The dielectric scaling factor of COSMO and C-PCM: limits and scaling

1. Premises

A spherical cavity of radius a contains vacuum and a solute of fixed charges q, which lie on the z axis, strictly inside. Outside is a uniform, linear, local, lossless dielectric of relative permittivity ε > 1. We use electrostatics in SI units, with the origin at the centre. The polarization is represented by an apparent surface charge density σ, whose potential inside is the reaction potential φ. The solvation energy is E = ½ Σ qφ, summed over the solute's charges.

With the moments M_ℓ = Σ q z^ℓ and the Legendre polynomials P_ℓ, the solute's vacuum potential V on the surface is the sum over ℓ = 0, 1, 2, … of

V_ℓ = M_ℓ P_ℓ(cos θ)/(4πε₀ a^(ℓ+1)).

The operator S turns a surface charge density into its vacuum potential on the surface. A grounded conductor acquires the density σ_c that solves Sσ_c = −V. The scaled model takes

σ = fσ_c,  f = (ε − 1)/(ε + x),  x ≥ 0.

Here C-PCM means x = 0 and COSMO means x = 1/2.

2. Dimensions

Predict: can a larger cavity reduce the relative error for a pure multipole?

Spherical symmetry keeps the orders separate, and linearity makes each energy quadratic in M_ℓ. Since M_ℓ has the dimension charge × length^ℓ, that energy is M_ℓ²/(ε₀ a^(2ℓ+1)) times a dimensionless function of ε, ℓ and, in the scaled model, x. The radius and the moment cancel from the relative error, so the answer is no.

3. The factor for each order

By the Legendre expansion of Coulomb's law, a density σ_ℓ P_ℓ produces the interior potential σ_ℓ a (r/a)^ℓ P_ℓ/((2ℓ + 1)ε₀). The conductor's reaction potential is therefore −V_ℓ (r/a)^ℓ. On the axis r^ℓ P_ℓ = z^ℓ, so its energy is

C_ℓ = −M_ℓ²/(8πε₀ a^(2ℓ+1)).

For the dielectric, write a potential that is continuous at r = a:

just inside: V_ℓ [(a/r)^(ℓ+1) − f_ℓ (r/a)^ℓ]
outside: V_ℓ (1 − f_ℓ)(a/r)^(ℓ+1).

Predict: which condition fixes f_ℓ?

Continuity of the normal displacement does. It requires ℓ + 1 + ℓf_ℓ = ε(ℓ + 1)(1 − f_ℓ), whence

f_ℓ = (ε − 1)/(ε + x_ℓ),  x_ℓ = ℓ/(ℓ + 1).

The surface charge is f_ℓ times the conductor's, and the energy is E_ℓ = f_ℓ C_ℓ. Scaling thus reproduces order ℓ at every ε when x = x_ℓ: 0 for an ion, 1/2 for a dipole, tending to 1 at high order. For another x the relative energy error is

δ_ℓ = (fC_ℓ − E_ℓ)/E_ℓ = (x_ℓ − x)/(ε + x).

A positive error means overbinding, an energy that is too negative.

4. Small and large permittivity

Predict: as ε → 1 the energy vanishes. Does the relative error?

Put η = ε − 1 and u = η/(1 + x_ℓ), so that f_ℓ = u/(1 + u). For small η, geometric series give

f_ℓ = u(1 − u + …),
δ_ℓ = [(x_ℓ − x)/(1 + x)] [1 − η/(1 + x) + …].

For x ≠ x_ℓ the relative error stays finite, and its magnitude is greatest in this limit. For large ε,

f_ℓ = 1 − (1 + x_ℓ)/ε + …,
δ_ℓ = [(x_ℓ − x)/ε] (1 − x/ε + …).

The asymptotes f_ℓ = u and f_ℓ = 1 cross at ε = 2 + x_ℓ, where the energy is half the conductor's. The relative error falls to half its ε → 1 value at ε = 2 + x. It meets a tolerance t when ε ≥ |x_ℓ − x|/t − x.

Predict: where is the absolute error greatest?

With A = 1 + x and B = 1 + x_ℓ, that error is C_ℓ times

f − f_ℓ = (B − A)/(η + AB/η + A + B).

It vanishes in both limits. The denominator is least at η = √(AB), so the magnitude peaks at ε = 1 + √(AB), where |f − f_ℓ| = |B − A|/(√A + √B)².

5. Small and large ℓ and x

Define f_∞ = (ε − 1)/(ε + 1). Rearrangement gives

f_ℓ/f_∞ = 1 + 1/((ε + 1)ℓ + ε).

The excess over 1 is 1/ε for an ion and approaches 1/((ε + 1)ℓ) at large ℓ. The two terms in its denominator are equal at ℓ = ε/(ε + 1), between ion and dipole.

The error changes sign at x_ℓ = x. Hence C-PCM overbinds every order above the ion, whereas COSMO underbinds the ion and overbinds every order above the dipole.

Expanding 1 + δ_ℓ = (ε + x_ℓ)/(ε + x) in x gives

small x: δ_ℓ = x_ℓ/ε − x(ε + x_ℓ)/ε² + …,
large x: δ_ℓ = −1 + (ε + x_ℓ)/x + ….

The crossover is x = ε, where f is half its C-PCM value.

Predict: which x is safest when the moments are unknown?

No E_ℓ is positive, so the total relative error δ is a mean of the δ_ℓ with non-negative weights E_ℓ/E. It lies between −x/(ε + x) and (1 − x)/(ε + x). The larger magnitude of these bounds falls with x up to 1/2 and rises afterwards. COSMO therefore minimizes the worst case, with |δ| ≤ 1/(2ε + 1).

6. A displaced dipole

Move a point dipole μ, directed along z, to z = d, and put s = d/a, with 0 ≤ s < 1. Differentiating d^ℓ with respect to d gives its moments, M_ℓ = ℓμd^(ℓ−1). With C₁ = −μ²/(8πε₀a³),

E = C₁ Σ ℓ² s^(2ℓ−2) f_ℓ,  ℓ ≥ 1.

The scaled model takes f outside the sum and gives fC₁(1 + s²)/(1 − s²)³.

Predict: with what power of s does the COSMO error begin?

For small s, which includes a large cavity at fixed d, the first addition is the quadrupole term:

E = C₁(f₁ + 4s²f₂ + …),
δ(COSMO) = 4s²(f₁ − f₂)/f₁ + O(s⁴) = 2s²/(3ε + 2) + O(s⁴).

The quadrupole energy overtakes the dipole energy at s = ½√(f₁/f₂).

Near the wall, put g = 1 − s. Under the weights ℓ²s^(2ℓ−2), the mean of 1/ℓ is (1 − s²)/(1 + s²) = g + O(g²), and the mean of 1/ℓ² is O(g²). By section 5 the mean of f_ℓ is then f_∞[1 + g/(ε + 1) + O(g²)]. The weights sum to (1 + g/2 + …)/(4g³), so

E = −[f_∞ μ²/(32πε₀(a − d)³)] [1 + (1/2 + 1/(ε + 1))g + …],
δ = (s − x)/(ε + x) + O(g²).

The distance to the wall replaces the radius as the leading length scale, and COSMO approaches its worst-case bound.

7. Numbers for an optical response

Model the optical response of water by letting the electronic polarization alone respond, with an assumed ε = 1.78. Take a centred dipole with an assumed moment of 2 D and an assumed radius of 0.25 nm. The following numbers belong to this model.

Predict: do two terms of either permittivity expansion give f₁?

The small-η form gives 0.250 and the large-ε form 0.157, against f₁ = 0.342. Both miss by more than a fifth. The setting lies below the crossover ε = 5/2, at u = 0.520.

The conductor energy is −79.9 meV. The dielectric and COSMO both give −27.3 meV. C-PCM has f = 0.438 and gives −35.0 meV, overbinding by 28.1 %. Its absolute error is 95 % of the peak value, which occurs at ε = 2.22. Reducing its relative error to 1 % would take ε ≥ 50.

Displacing the dipole gives:

s = 0.2: E = −31.8 meV, COSMO error 1.07 %, C-PCM error 29.5 %
s = 0.5: E = −76.3 meV, COSMO error 6.18 %, C-PCM error 36.0 %
s = 0.9: E = −6.12 eV, COSMO error 17.9 %, C-PCM error 51.0 %

For COSMO, the small-s formula gives 1.09 % for the first row and the wall formula gives 17.5 % for the last. The quadrupole crossover is at s = 0.518, and the worst-case bound is 21.9 %.

As the displacement s grows at fixed ε = 1.78, the plotted relative errors of both models rise. The COSMO error starts from zero along the small-s formula, joins the wall formula as the dipole nears the surface, and stays below the worst-case bound. The C-PCM error already exceeds that bound at the centre, where it is 28.1 %.

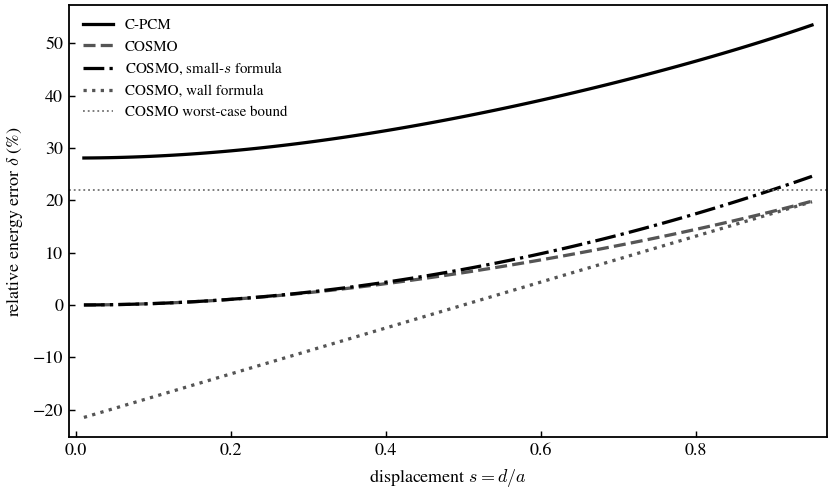

Predict: can a new radius repair C-PCM for the centred dipole?

It can: since E₁ scales as a⁻³, the radius a(1 + δ₁)^(1/3) = 0.272 nm restores the dipole energy. A centred ion's energy scales as 1/a, so C-PCM with that radius underbinds the ion by 7.92 % relative to the dielectric with the original cavity. No single radius makes C-PCM reproduce both orders.